# Corner-square resistance of a right-angle wire bend

## Premises and conventions

A flat conductor has uniform, isotropic sheet resistance $R_s$, insulated edges and a steady current that does not vary through its thickness. Two straight arms of equal width $w$ meet at a sharp right angle. The corner square is the $w\times w$ region shared by the two strips. Arm lengths $\ell_1$ and $\ell_2$ are measured from the edges of this square to straight equipotential terminals perpendicular to the arms. The corner contribution, in squares, is defined by

$$\kappa(\ell_1,\ell_2)=\frac{R}{R_s}-\frac{\ell_1+\ell_2}{w}.$$

The quantity sought is its limit $\kappa_\infty$ for $\ell_1,\ell_2\to\infty$.

Put the inner corner at $z=x+iy=0$. One arm occupies $x>0$, $0<y<w$; the other occupies $-w<x<0$, $y<0$. The outer corner is then at $z=-w+iw$.

## Step 1: mapping the infinite bend

Map the upper half of the $t$ plane onto the bend with infinite arms. Three boundary points may be prescribed: the inner corner at $t=0$, the far end of the right arm at $t=1$ and that of the lower arm at $t=-1$. Reflection in the diagonal of the corner square keeps the inner corner fixed and exchanges the far ends, so it corresponds to $t\to-\bar t$. The other boundary point fixed by this reflection is $t=\infty$, which is therefore the outer corner.

The interior angles are $3\pi/2$ at the inner corner and zero at each far end. The Schwarz–Christoffel theorem gives

$$\frac{dz}{dt}=\frac{C}{2}\,\frac{2\,t^{1/2}}{1-t^2}.$$

Set $t=s^2$, with $s$ in the first quadrant. Since $dt=2s\,ds$,

$$\frac{dz}{ds}=C\,\frac{2s^2}{1-s^4}=C\left(\frac{1}{1-s^2}-\frac{1}{1+s^2}\right).$$

Integration from the inner corner, $s=0$, yields

$$z=C\,(\operatorname{artanh}s-\arctan s).$$

On $0<s<1$ this is real and describes the inner wall of the right arm. In passing above $s=1$, the argument of $1-s$ changes from $0$ to $-\pi$, so $\operatorname{artanh}s=\tfrac12\ln[(1+s)/(1-s)]$ acquires the imaginary part $\pi/2$. The outer wall lies at $y=w$, hence $C\pi/2=w$ and

$$C=\frac{2w}{\pi}.$$

For $s>1$ the position on the outer wall is

$$\frac{x}{w}=\frac{2}{\pi}\left(\frac12\ln\frac{s+1}{s-1}-\arctan s\right).$$

As $s\to\infty$ this tends to $-1$, which is the required outer corner.

## Step 2: potential in the infinite bend

Define the complex potential

$$W=u+i\psi=\frac1\pi\ln\frac{1+t}{1-t}=\frac2\pi\operatorname{artanh}s^2 .$$

On the two inner walls, $-1<t<1$ and $\psi=0$. On the two outer walls, $|t|>1$ and $\psi=1$. Constant $\psi$ on a wall means that the normal derivative of $u$ vanishes there, so $u$ satisfies the insulating condition. Across an arm, the flux of $\nabla u$ equals the change of $\psi$, which is 1. The diagonal reflection $t\to-\bar t$ changes $u$ to $-u$.

Subtract the potential of a uniform arm:

$$W-\frac zw=\frac2\pi\left(\operatorname{artanh}s^2-\operatorname{artanh}s+\arctan s\right).$$

Combining the logarithms cancels the factor $1-s$:

$$W-\frac zw=D(s)=\frac1\pi\ln\frac{1+s^2}{(1+s)^2}+\frac2\pi\arctan s .$$

This holds first for $0<s<1$ and then, by analytic continuation, throughout the first quadrant and on the outer wall $s>1$, where the imaginary parts of $W$ and $z/w$ are both 1 and cancel. On both walls of the right arm, therefore,

$$u=\frac xw+D(s).$$

At the far end, $s\to1$, and

$$D(1)=\frac1\pi\ln\frac12+\frac2\pi\,\frac\pi4=\frac12-\frac{\ln2}{\pi}.$$

## Step 3: bounds on a straight cross-section

Dividing $dW/ds=(2/\pi)\,2s/(1-s^4)$ by $dz/ds$ gives

$$\frac{dW}{dz}=\frac{\partial u}{\partial x}-i\frac{\partial u}{\partial y}=\frac{1}{ws}.$$

Inside the bend $s$ lies in the open first quadrant, so $1/s$ has a negative imaginary part and $\partial u/\partial y>0$. On the section $x=\ell$, $u$ thus rises from its inner-wall value to its outer-wall value:

$$\frac{\ell}{w}+D(s_{\rm in})\le u\le\frac{\ell}{w}+D(s_{\rm out}),\qquad s_{\rm in}<1<s_{\rm out}.$$

Here $s_{\rm in}(\ell)$ and $s_{\rm out}(\ell)$ are the wall parameters belonging to $x=\ell$. On either wall $dx/ds=(2w/\pi)\,2s^2/(1-s^4)$, which is positive for $s<1$ and negative for $s>1$. As $\ell$ grows, $s_{\rm in}$ therefore rises to 1 and $s_{\rm out}$ falls to 1. Moreover,

$$D'(s)=\frac{4}{\pi}\,\frac{s}{(1+s)(1+s^2)}>0,$$

so the two bounds close on $\ell/w+D(1)$.

## Step 4: resistance with straight terminals

Let $v$ be the harmonic function in the bend cut at the terminals $T_+$ (right arm, length $\ell_1$) and $T_-$ (lower arm, length $\ell_2$). It equals the constants $v_+$ and $v_-$ there, has zero normal derivative on the walls, and has outward flux $+1$ through $T_+$ and $-1$ through $T_-$. For a current $I$ the electric potential is $R_sIv$, so

$$\frac{R}{R_s}=v_+-v_- .$$

Both $u$ and $v$ are harmonic, and Green's second identity gives

$$\oint\left(v\,\partial_nu-u\,\partial_nv\right)dl=0 .$$

The inner corner does not contribute: at distance $\rho$ from it, both gradients are of order $\rho^{-1/3}$, while the length of a small surrounding arc is of order $\rho$. The walls contribute nothing because both normal derivatives vanish. Since $u$ also has fluxes $\pm1$ through $T_\pm$,

$$v_+-v_-=\int_{T_+}u\,\partial_nv\,dl+\int_{T_-}u\,\partial_nv\,dl .$$

By the maximum principle with insulated walls, $v_-\le v\le v_+$. Hence $\partial_nv\ge0$ on $T_+$ and $\partial_nv\le0$ on $T_-$. The first integral is a weighted average of $u$ over $T_+$; the second is minus a weighted average over $T_-$. The bounds of Step 3, and their mirror images with $u\to-u$, give

$$D(s_{\rm in}(\ell_1))+D(s_{\rm in}(\ell_2))\le\kappa\le D(s_{\rm out}(\ell_1))+D(s_{\rm out}(\ell_2)).$$

Both sides tend to $2D(1)$ for long arms. Therefore

$$\boxed{\kappa_\infty=1-\frac{2\ln2}{\pi}}$$

which is 0.5587 squares.

The corner contribution $\kappa$ lies between the two bounds plotted here against the arm length $\ell/w$, for equal arms $\ell_1=\ell_2=\ell$. The lower bound rises and the upper bound falls towards $\kappa_\infty$ as the arms grow longer.

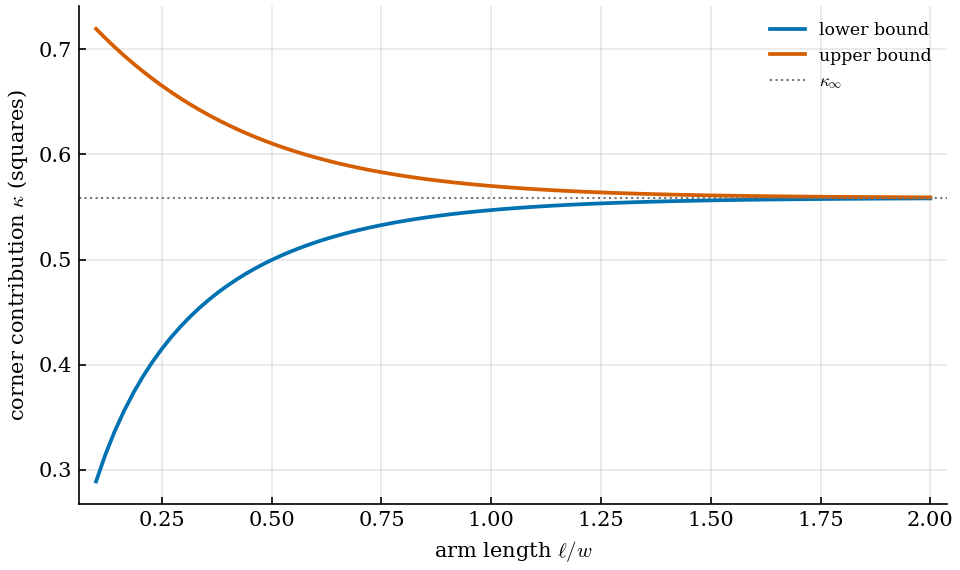

## Numerical illustration

Consider a model metal serpentine of width 500 nm with 40 right-angle bends. It has 21 long runs of 10000 nm and 20 links of 2000 nm, all measured between corner squares or from a corner square to an end terminal. The sheet resistance is assumed to be 0.05 Ω per square. The end terminals are equipotentials, and the middle cross-section of each segment between two bends is also taken as an equipotential, so that the bends are connected in series.

The straight parts contribute

$$N_{\rm straight}=\frac{L_{\rm straight}}{w},$$

or 500 squares, where $L_{\rm straight}$ is the summed length of runs and links. With 40 corners of $\kappa_\infty$ each, the total is 522.35 squares and the model resistance is

$$R=R_s\left(N_{\rm straight}+n_{\rm b}\kappa_\infty\right),$$

which equals 26.12 Ω, with $n_{\rm b}$ the number of bends.

The shortest arm is half a link, 2.0 widths long. Because the bounds tighten with arm length, inserting this length for both arms covers each bend: $\kappa$ lies between 0.5582 and 0.5592. The total for the series model consequently lies between 522.33 and 522.37 squares.

The centreline crosses each corner square in two pieces of length $w/2$, so dividing the centreline length by $w$ counts each corner as one square. That count gives 540 squares, which exceeds the total obtained with $\kappa_\infty$ by 3.4 percent.